# Boys localisation of two charge states: the mixing angle derived twice

## The problem

A gate oxide contains two traps that share one hole. At a fixed arrangement of the nuclei, the two adiabatic electronic states $|1\rangle$ and $|2\rangle$ have energies $E_1<E_2$, and each may spread the hole over both traps. A hopping model needs two other states, $|L\rangle$ and $|R\rangle$, with the charge distributions separated as far as possible, and the coupling $H_{LR}$ between them.

Boys localisation makes this precise: among all rotations of the two adiabatic states, choose the one that maximises the squared distance between the two state dipoles,

$$F=|\boldsymbol\mu_{LL}-\boldsymbol\mu_{RR}|^2 .$$

**Conventions.** The states $|1\rangle$ and $|2\rangle$ are real and orthonormal, and $\boldsymbol\mu_{ij}=\langle i|\hat{\boldsymbol\mu}|j\rangle$ with $\boldsymbol\mu_{12}=\boldsymbol\mu_{21}$. The rotation is

$$|L\rangle=\cos t\,|1\rangle+\sin t\,|2\rangle,\qquad |R\rangle=-\sin t\,|1\rangle+\cos t\,|2\rangle .$$

Two vectors carry all the dipole information needed:

$$\mathbf a=\tfrac12(\boldsymbol\mu_{11}-\boldsymbol\mu_{22}),\qquad \mathbf b=\boldsymbol\mu_{12}.$$

Moving the coordinate origin in a charged system adds the same constant vector to $\boldsymbol\mu_{11}$ and $\boldsymbol\mu_{22}$, and adds nothing to $\boldsymbol\mu_{12}$ because the states are orthogonal. Hence $\mathbf a$ and $\mathbf b$ do not depend on the origin.

**Result.** Define

$$\Gamma=\sqrt{(|\mathbf a|^2-|\mathbf b|^2)^2+4(\mathbf a\cdot\mathbf b)^2}$$

and let $\Gamma>0$. The maximum of $F$ lies at

$$\cos4t=\frac{|\mathbf a|^2-|\mathbf b|^2}{\Gamma},\qquad \sin4t=\frac{2\,\mathbf a\cdot\mathbf b}{\Gamma},$$

and therefore, where $|\mathbf a|\neq|\mathbf b|$,

$$\tan4t=\frac{2\,\mathbf a\cdot\mathbf b}{|\mathbf a|^2-|\mathbf b|^2}.$$

The sine and cosine together fix the quadrant, which the tangent alone leaves open.

## Derivation 1: rotate and differentiate

Insert the rotated states into the dipole matrix elements:

$$\boldsymbol\mu_{LL}=\cos^2t\,\boldsymbol\mu_{11}+\sin^2t\,\boldsymbol\mu_{22}+2\sin t\cos t\,\boldsymbol\mu_{12},$$

$$\boldsymbol\mu_{RR}=\sin^2t\,\boldsymbol\mu_{11}+\cos^2t\,\boldsymbol\mu_{22}-2\sin t\cos t\,\boldsymbol\mu_{12}.$$

Their difference, and the transition dipole between the new states, are

$$\mathbf D=\boldsymbol\mu_{LL}-\boldsymbol\mu_{RR}=2(\mathbf a\cos2t+\mathbf b\sin2t),$$

$$\boldsymbol\mu_{LR}=\mathbf b\cos2t-\mathbf a\sin2t .$$

Differentiating the first gives $d\mathbf D/dt=4\boldsymbol\mu_{LR}$. Since $F=\mathbf D\cdot\mathbf D$,

$$\frac{dF}{dt}=8\,\mathbf D\cdot\boldsymbol\mu_{LR}.$$

At a stationary point the transition dipole is thus perpendicular to the dipole difference, or one of the two vanishes. Expanding the product,

$$\mathbf D\cdot\boldsymbol\mu_{LR}=2\left[\mathbf a\cdot\mathbf b\,(\cos^22t-\sin^22t)-(|\mathbf a|^2-|\mathbf b|^2)\sin2t\cos2t\right],$$

and the double-angle formulas give

$$\frac{dF}{dt}=8\left[2\,\mathbf a\cdot\mathbf b\,\cos4t-(|\mathbf a|^2-|\mathbf b|^2)\sin4t\right].$$

Setting this to zero makes the pair $(\cos4t,\sin4t)$ parallel or antiparallel to $(|\mathbf a|^2-|\mathbf b|^2,\;2\mathbf a\cdot\mathbf b)$. Because the first pair has unit length,

$$(\cos4t,\sin4t)=\pm\frac{1}{\Gamma}\left(|\mathbf a|^2-|\mathbf b|^2,\;2\,\mathbf a\cdot\mathbf b\right).$$

The second derivative decides between the signs:

$$\frac{d^2F}{dt^2}=-32\left[(|\mathbf a|^2-|\mathbf b|^2)\cos4t+2\,\mathbf a\cdot\mathbf b\,\sin4t\right]=\mp32\,\Gamma .$$

The upper sign is the maximum, which is the stated result. The lower sign is the minimum, displaced by $\pi/4$ in $t$. It satisfies the same tangent equation, so an arctangent taken without regard to the quadrant can return the least localised pair.

The function $F$ has period $\pi/2$ in $t$, and each period contains one maximum and one minimum. The maximum is therefore global. A shift of $t$ by $\pi/2$ exchanges $|L\rangle$ and $|R\rangle$ up to a sign and describes the same pair.

## Derivation 2: an eigenvalue problem without derivatives

This route starts from the operator that distinguishes the two wanted states,

$$\hat P=|L\rangle\langle L|-|R\rangle\langle R| .$$

It is real, symmetric and traceless, and its square is the identity. In the basis $|1\rangle,|2\rangle$, with the Pauli matrices $\sigma_z$ and $\sigma_x$, such an operator has the form

$$\hat P=u_z\sigma_z+u_x\sigma_x,\qquad u_z^2+u_x^2=1 .$$

Conversely, every unit vector $\mathbf u=(u_z,u_x)$ defines a pair of states, the eigenvectors of $\hat P$ with eigenvalues $+1$ and $-1$. The search over pairs has become a search over unit vectors.

Each Cartesian component $k$ of the dipole matrix has a similar expansion,

$$\mu_k=m_k\mathbf 1+a_k\sigma_z+b_k\sigma_x,$$

where $m_k$ is the mean of the two diagonal elements. The dipole difference is a trace. Using $\mathrm{Tr}\,\sigma_z^2=\mathrm{Tr}\,\sigma_x^2=2$, with all the cross traces zero,

$$(\boldsymbol\mu_{LL}-\boldsymbol\mu_{RR})_k=\mathrm{Tr}(\hat P\mu_k)=2(a_ku_z+b_ku_x).$$

Squaring and summing over $k$ yields a quadratic form,

$$F=4\,\mathbf u^{\mathsf T}G\,\mathbf u,\qquad G=\begin{pmatrix}|\mathbf a|^2&\mathbf a\cdot\mathbf b\\ \mathbf a\cdot\mathbf b&|\mathbf b|^2\end{pmatrix}.$$

By the Rayleigh–Ritz theorem for real symmetric matrices, the largest value over unit vectors is four times the larger eigenvalue of $G$, attained at its eigenvector. The eigenvalues are

$$\lambda_\pm=\tfrac12\left(|\mathbf a|^2+|\mathbf b|^2\pm\Gamma\right).$$

The eigenvector follows from its projector. The spectral decomposition of $G$ gives

$$\mathbf u\mathbf u^{\mathsf T}=\frac{G-\lambda_-\mathbf 1}{\lambda_+-\lambda_-}=\frac{G-\lambda_-\mathbf 1}{\Gamma}.$$

Take the difference of the diagonal elements, and twice the off-diagonal element:

$$u_z^2-u_x^2=\frac{|\mathbf a|^2-|\mathbf b|^2}{\Gamma},\qquad 2u_zu_x=\frac{2\,\mathbf a\cdot\mathbf b}{\Gamma}.$$

The angle enters last. From $\hat P=2|L\rangle\langle L|-\mathbf 1$ and $|L\rangle=(\cos t,\sin t)$ one reads off $u_z=\cos2t$ and $u_x=\sin2t$. The two left-hand sides are then $\cos4t$ and $\sin4t$, and the result is recovered with its quadrant. The maximum itself is

$$F_{\max}=2\left(|\mathbf a|^2+|\mathbf b|^2+\Gamma\right).$$

## What each route assumes

Both routes take two real orthonormal states at one nuclear geometry and require $\Gamma>0$. If $\Gamma=0$, then $\mathbf a$ and $\mathbf b$ are perpendicular and equally long, $F$ is constant, and the criterion selects no angle.

- **Derivation 1** assumes that the pair is reached by a real rotation through $t$. It uses differentiability, a second-derivative test and periodicity to establish the global maximum.
- **Derivation 2** assumes the Rayleigh–Ritz theorem and needs neither derivatives nor a choice between stationary points. It also covers complex mixing. A term $u_y\sigma_y$ in $\hat P$ would add a zero row and column to $G$, since the real symmetric matrices $\mu_k$ have no $\sigma_y$ part. As $\lambda_+>0$, the maximum keeps $u_y=0$.

## Coupling and the collinear limit

The Hamiltonian is diagonal in the adiabatic basis, so the rotation gives

$$H_{LR}=\tfrac12(E_2-E_1)\sin2t,\qquad H_{LL}-H_{RR}=-(E_2-E_1)\cos2t .$$

With $\sin^22t=\tfrac12(1-\cos4t)$, the size of the coupling is

$$|H_{LR}|=\frac{E_2-E_1}{2}\sqrt{\frac12\left(1-\frac{|\mathbf a|^2-|\mathbf b|^2}{\Gamma}\right)} .$$

Reversing the sign of the wavefunction $|2\rangle$ reverses $\mathbf b$ and leaves this value unchanged.

The remaining transition dipole follows from $|\mathbf D|^2+4|\boldsymbol\mu_{LR}|^2=4(|\mathbf a|^2+|\mathbf b|^2)$. At the maximum,

$$|\boldsymbol\mu_{LR}|^2=\tfrac12\left(|\mathbf a|^2+|\mathbf b|^2-\Gamma\right),\qquad \Gamma^2=(|\mathbf a|^2+|\mathbf b|^2)^2-4|\mathbf a\times\mathbf b|^2 .$$

It vanishes if and only if $\mathbf a$ and $\mathbf b$ are collinear. Write $\mathbf a=\alpha\mathbf n$ and $\mathbf b=\beta\mathbf n$ with a unit vector $\mathbf n$. Then $\Gamma=\alpha^2+\beta^2$, and for $\alpha\neq0$

$$\tan2t=\frac{\sin4t}{1+\cos4t}=\frac{\beta}{\alpha},\qquad |H_{LR}|=\frac{(E_2-E_1)\,|\mu_{12}|}{\sqrt{(\mu_{11}-\mu_{22})^2+4\mu_{12}^2}},$$

where the dipoles are components along $\mathbf n$. This is the generalised Mulliken–Hush formula, which defines its states by $\mu_{LR}=0$ along one direction.

If the vectors are not collinear, generalised Mulliken–Hush can be applied to the components along $\mathbf a$. That discards the perpendicular part of $\mathbf b$ and leaves $\mathbf a\cdot\mathbf b$ unchanged. For $\mathbf a\cdot\mathbf b\neq0$, restoring the perpendicular part raises $|\mathbf b|^2$, lowers $\cos4t$ and so raises $|H_{LR}|$.

## Worked example: a model trap pair

Let the $x$ axis lie along $\mathbf a$ and the $xy$ plane contain $\mathbf b$. Dipoles are divided by the elementary charge $e$ and quoted as lengths. The assumed parameters of the model are a dipole difference $(\boldsymbol\mu_{11}-\boldsymbol\mu_{22})/e$ of 0.60 nm along $x$, a transition dipole $\boldsymbol\mu_{12}/e$ with components 0.20 nm along $x$ and 0.10 nm along $y$, and an adiabatic gap $E_2-E_1$ of 0.30 eV.

1. The products are $|\mathbf a|^2/e^2$ = 0.0900 nm², $|\mathbf b|^2/e^2$ = 0.0500 nm² and $\mathbf a\cdot\mathbf b/e^2$ = 0.0600 nm².
2. Since $|\mathbf a|>|\mathbf b|$, the cosine is positive and the principal arctangent is the correct branch. It gives $t$ = 17.9 degrees.
3. The dipole separation grows from 0.60 nm to 0.730 nm. At the minimum, $\pi/4$ away, it would be 0.164 nm.
4. The energy difference $H_{LL}-H_{RR}$ is −0.243 eV.

| Method | Coupling (meV) | Remaining transition dipole divided by $e$ (nm) |
|---|---|---|
| Boys, full vectors | 87.7 | 0.0822 |
| Mulliken–Hush, components along $\mathbf a$ | 83.2 | 0.0832 |

The Boys coupling is the larger one, as derived above, and the Boys pair has the smaller remaining transition dipole.

Step 3, the comparison of the largest and smallest dipole separations, is illustrated by plotting $|\mathbf D|/e$ against $t$ over one period, with $(\boldsymbol\mu_{11}-\boldsymbol\mu_{22})/e$ fixed at 0.60 nm along $x$ and the components of $\boldsymbol\mu_{12}/e$ at 0.20 nm and 0.10 nm. From the adiabatic pair at $t=0$ the separation rises to its single maximum at 17.9 degrees, then falls to its single minimum at 62.9 degrees, the other solution of the tangent equation. The minimum stays above zero because $\mathbf a$ and $\mathbf b$ are not collinear.

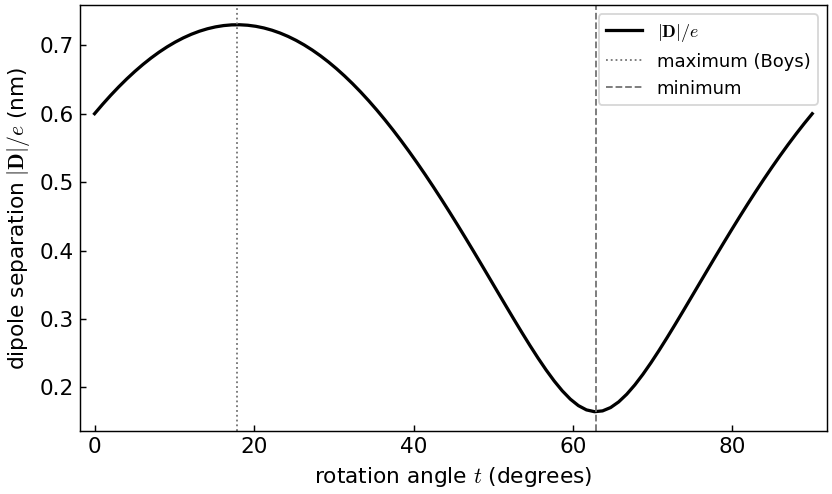

## An angle formula of the same form from Coulomb integrals

Edmiston–Ruedenberg localisation maximises the sum of the self-repulsions of the two state densities. Let $\rho_{ij}(\mathbf r)$ be the matrix elements of the electron density operator, and let

$$(f|g)=\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

The sum $\rho_{LL}+\rho_{RR}$ is unchanged by the rotation. Hence

$$(\rho_{LL}|\rho_{LL})+(\rho_{RR}|\rho_{RR})=\text{constant}+\tfrac12(\rho_{LL}-\rho_{RR}|\rho_{LL}-\rho_{RR}).$$

The density difference rotates as the dipole difference does:

$$\rho_{LL}-\rho_{RR}=2(d\cos2t+\rho_{12}\sin2t),\qquad d=\tfrac12(\rho_{11}-\rho_{22}).$$

The algebra of Derivation 1 used the dot product as a symmetric bilinear form, and $(f|g)$ is one too. Replacing each dot product gives

$$\tan4t=\frac{2\,(d|\rho_{12})}{(d|d)-(\rho_{12}|\rho_{12})},$$

with $\sin4t$ taking the sign of the numerator and $\cos4t$ that of the denominator.